\section*{Capacitance--voltage signature of a trapped charge sheet in a Schottky memory}

\textbf{Premises and conventions.} A metal contact lies at $z=0$, and an n-type semiconductor fills $z>0$. Its permittivity $\varepsilon$ is constant and the same for the bias sweep and the small probe signal. The uniform density of ionised donors is $N$, and $q>0$ is the elementary charge. The depletion approximation is used: there are no free carriers for $0<z<W$, and the semiconductor is neutral with zero field for $z>W$. A positive sheet charge $Q$ per area sits at depth $x$, with $0<x<W$. It is frozen: neither $Q$ nor $x$ changes during the sweep or the probe cycle. The voltage $V$ is applied to the metal relative to the semiconductor bulk, so forward bias is positive. The barrier height is fixed, so the built-in voltage $V_{\mathrm{bi}}$ does not depend on $Q$. Capacitance $C$ is per area.

\subsection*{Problem 1: Field and metal charge}
Find the field component $E(z)$ along $+z$ and the charge per area $\sigma_M$ on the metal.

\textbf{Solution.} Gauss's law gives $\varepsilon\,dE/dz=qN$ away from the sheet and an upward jump of $Q/\varepsilon$ in $E$ at $z=x$. Integration from the edge, where $E(W)=0$, back towards the metal yields
\begin{equation}
E(z)=
\left\{
\begin{array}{ll}
-\,qN(W-z)/\varepsilon, & x<z<W,\\[4pt]
-\,[\,qN(W-z)+Q\,]/\varepsilon, & 0<z<x.
\end{array}
\right.
\label{field}
\end{equation}
The field inside the metal is zero, so its surface charge is $\varepsilon E(0^+)$:
\begin{equation}
\sigma_M=-(qNW+Q).
\label{metal}
\end{equation}
The metal charge balances the donors and the sheet together.

\subsection*{Problem 2: Depletion width}
Relate $W$ to the applied voltage.

\textbf{Solution.} At $V=0$ the bulk potential exceeds that at the metal surface by $V_{\mathrm{bi}}$. A voltage $V$ on the metal reduces this difference to $V_{\mathrm{bi}}-V$. It equals the integral of $-E$ from the metal to the depletion edge:
\begin{equation}
V_{\mathrm{bi}}-V=\int_0^x\frac{qN(W-z)+Q}{\varepsilon}\,dz+\int_x^W\frac{qN(W-z)}{\varepsilon}\,dz .
\end{equation}
The donor terms combine into one integral over the whole depletion layer. The sheet adds a constant field over the distance $x$. Hence
\begin{equation}
V_{\mathrm{bi}}-V=\frac{qNW^2}{2\varepsilon}+\frac{Qx}{\varepsilon},
\label{bend}
\end{equation}
and therefore
\begin{equation}
W^2=\frac{2\varepsilon}{qN}\left(V_{\mathrm{bi}}-V-\frac{Qx}{\varepsilon}\right).
\label{width}
\end{equation}
At a given voltage the positive sheet carries part of the potential drop, so the depletion layer is narrower than without it.

\subsection*{Problem 3: Small-signal capacitance}
Find $C=d\sigma_M/dV$ for the frozen sheet.

\textbf{Solution.} Since $Q$ is constant, equation (\ref{metal}) gives $C=-qN\,dW/dV$. Differentiating equation (\ref{bend}) at fixed $Q$ and $x$ gives
\begin{equation}
-1=\frac{qNW}{\varepsilon}\frac{dW}{dV}
\quad\Longrightarrow\quad
\frac{dW}{dV}=-\frac{\varepsilon}{qNW}.
\end{equation}
Thus
\begin{equation}
C=\frac{\varepsilon}{W}.
\label{cap}
\end{equation}
The sheet affects $C$ through the value of $W$, because the alternating charge in the semiconductor appears at the depletion edge.

\subsection*{Problem 4: The straight line and its range}
Obtain $1/C^2$ as a function of $V$. State its slope, its voltage-axis intercept and the bias range in which it applies.

\textbf{Solution.} Inserting equation (\ref{width}) into $1/C^2=W^2/\varepsilon^2$ gives
\begin{equation}
\frac{1}{C^2}=\frac{2}{q\varepsilon N}\left(V_{\mathrm{bi}}-V-\frac{Qx}{\varepsilon}\right).
\label{line}
\end{equation}
The slope and the extrapolated voltage-axis intercept are
\begin{equation}
\frac{d(1/C^2)}{dV}=-\frac{2}{q\varepsilon N},
\qquad
V_{\mathrm{int}}=V_{\mathrm{bi}}-\frac{Qx}{\varepsilon}.
\label{intercept}
\end{equation}
The slope does not contain $Q$. Relative to the uncharged state, the voltage intercept moves down by
\begin{equation}
\Delta V=\frac{Qx}{\varepsilon}.
\label{shift}
\end{equation}
The premise $W>x$, put into equation (\ref{bend}), requires
\begin{equation}
V<V_{\mathrm{bi}}-\frac{Qx}{\varepsilon}-\frac{qNx^2}{2\varepsilon}.
\end{equation}
This limit lies below $V_{\mathrm{int}}$ by $qNx^2/(2\varepsilon)$. The intercept is therefore found by extending the line beyond its range. The shift gives the product $Qx$; a separate value of $Q$ requires the depth $x$.

\subsection*{Problem 5: A layer of finite thickness}
Replace the sheet by a uniform frozen layer of thickness $t$, centred at $x$, with the same total charge $Q$ per area. The layer lies wholly between the metal and the depletion edge. Show that equation (\ref{line}) is unchanged.

\textbf{Solution.} Let $\rho(z)$ be the total charge density. Integration by parts, with $E(W)=0$ and $dE/dz=\rho/\varepsilon$, gives
\begin{equation}
-\int_0^W E\,dz=\int_0^W z\,\frac{dE}{dz}\,dz=\frac{1}{\varepsilon}\int_0^W z\,\rho(z)\,dz .
\end{equation}
The layer contributes $Q/t$ to $\rho$, and its first moment is
\begin{equation}
\int_{x-t/2}^{x+t/2} z\,\frac{Q}{t}\,dz=Qx .
\end{equation}
Equation (\ref{bend}) therefore keeps its form. The metal charge is still $-(qNW+Q)$, so equations (\ref{cap}) and (\ref{line}) follow as before. The range condition becomes $W\geq x+t/2$, or
\begin{equation}
V\leq V_{\mathrm{end}}=V_{\mathrm{bi}}-\frac{Qx}{\varepsilon}-\frac{qN(x+t/2)^2}{2\varepsilon}.
\label{end}
\end{equation}

\subsection*{Problem 6: TiO$_2$ cell with a layer midway through the depletion zone}
A model cell consists of rutile TiO$_2$ with its $c$ axis along the contact normal. The static dielectric constant parallel to $c$ is $170$ (compiled value, Crystal data cards). The assumed model parameters are $N=0.01\ \mathrm{nm^{-3}}$, $V_{\mathrm{bi}}=1\ \mathrm{V}$, a layer thickness $t=4\ \mathrm{nm}$ and $0.1$ positive elementary charges per $\mathrm{nm^2}$ in the charged state. The centre of the layer is midway through the depletion zone at the read voltage $V_r=-1\ \mathrm{V}$; its depth then stays fixed. Find the depth, the intercept shift and the $1/C^2$ values at $-2$, $-1$ and $0\ \mathrm{V}$. Recover $N$ and the shift from these values.

\textbf{Solution.} Let $W_r$ be the charged-state width at $V_r$. Setting $x=W_r/2$ in equation (\ref{bend}) gives a quadratic equation:
\begin{equation}
W_r^2+\frac{Q}{qN}W_r-\frac{2\varepsilon(V_{\mathrm{bi}}-V_r)}{qN}=0 .
\end{equation}
Its positive root is
\begin{equation}
W_r=-\frac{Q}{2qN}+\sqrt{\left(\frac{Q}{2qN}\right)^2+\frac{2\varepsilon(V_{\mathrm{bi}}-V_r)}{qN}} .
\end{equation}
For the model cell this gives
\begin{equation}
W_r=56.5\ \mathrm{nm},\qquad x=28.3\ \mathrm{nm}.
\end{equation}
The charge is $Q=0.0160\ \mathrm{C/m^2}$. Equations (\ref{shift}) and (\ref{intercept}) then give
\begin{equation}
\Delta V=0.301\ \mathrm{V},\qquad
V_{\mathrm{int}}=0.699\ \mathrm{V}.
\end{equation}
By equation (\ref{end}) the charged-state line extends up to $V_{\mathrm{end}}=0.212\ \mathrm{V}$, so all three voltages lie in its range. Equation (\ref{line}), with $Q=0$ for the uncharged state, gives the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$V$ (V) & $1/C^2$, uncharged ($\mathrm{m^4/F^2}$) & $1/C^2$, charged ($\mathrm{m^4/F^2}$)\\
\hline
$-2$ & $2488$ & $2239$\\
$-1$ & $1659$ & $1409$\\
$0$ & $829.3$ & $579.9$\\
\hline
\end{tabular}
\end{center}

Let $S$ be the magnitude of the charged-state slope, taken from the first and last rows. Then
\begin{equation}
S=829.3\ \mathrm{m^4\,F^{-2}\,V^{-1}},
\qquad
N=\frac{2}{q\varepsilon S}=0.0100\ \mathrm{nm^{-3}} .
\end{equation}
The vertical separation of the two lines is the same in every row. Dividing it by $S$ returns the voltage shift:
\begin{equation}
\Delta V=\frac{(1/C^2)_{\mathrm{uncharged}}-(1/C^2)_{\mathrm{charged}}}{S}
=0.301\ \mathrm{V}.
\end{equation}
With the depth known, $Q=\varepsilon\Delta V/x$ returns the stored charge. At the read voltage the capacitance is $0.0246\ \mathrm{F/m^2}$ in the uncharged state and $0.0266\ \mathrm{F/m^2}$ in the charged state. The positive layer thus raises the read capacitance, while the slope of $1/C^2$ remains that of the donors.

The charged-state line runs parallel to the uncharged one and crosses $1/C^2=0$ at a voltage lower by $0.301\ \mathrm{V}$. Both lines are drawn against $V$ for the model cell with $N=0.01\ \mathrm{nm^{-3}}$ and $V_{\mathrm{bi}}=1\ \mathrm{V}$; in the charged state the layer has the fixed depth $x=28.3\ \mathrm{nm}$, thickness $t=4\ \mathrm{nm}$ and charge $Q=0.0160\ \mathrm{C/m^2}$. To the right of $V_{\mathrm{end}}$ the charged-state line is only an extrapolation, used to find the intercept.

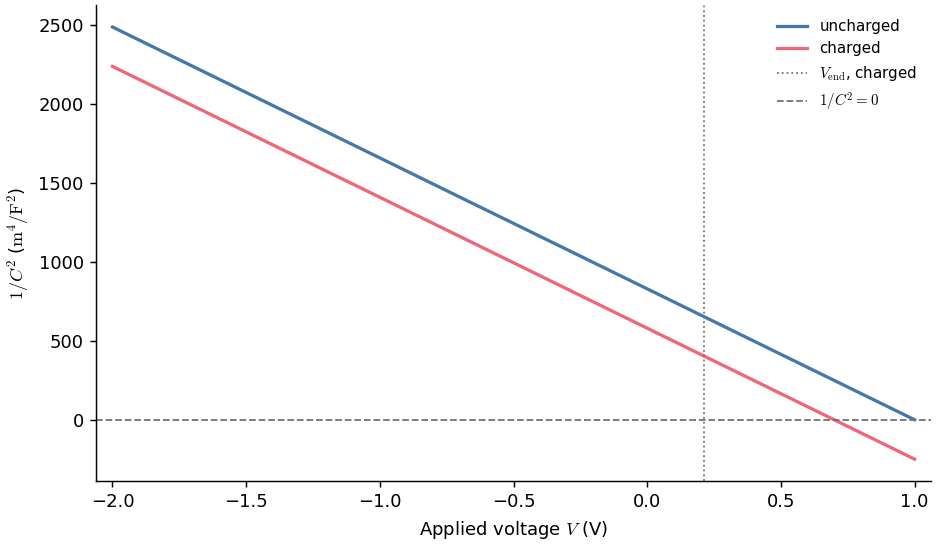

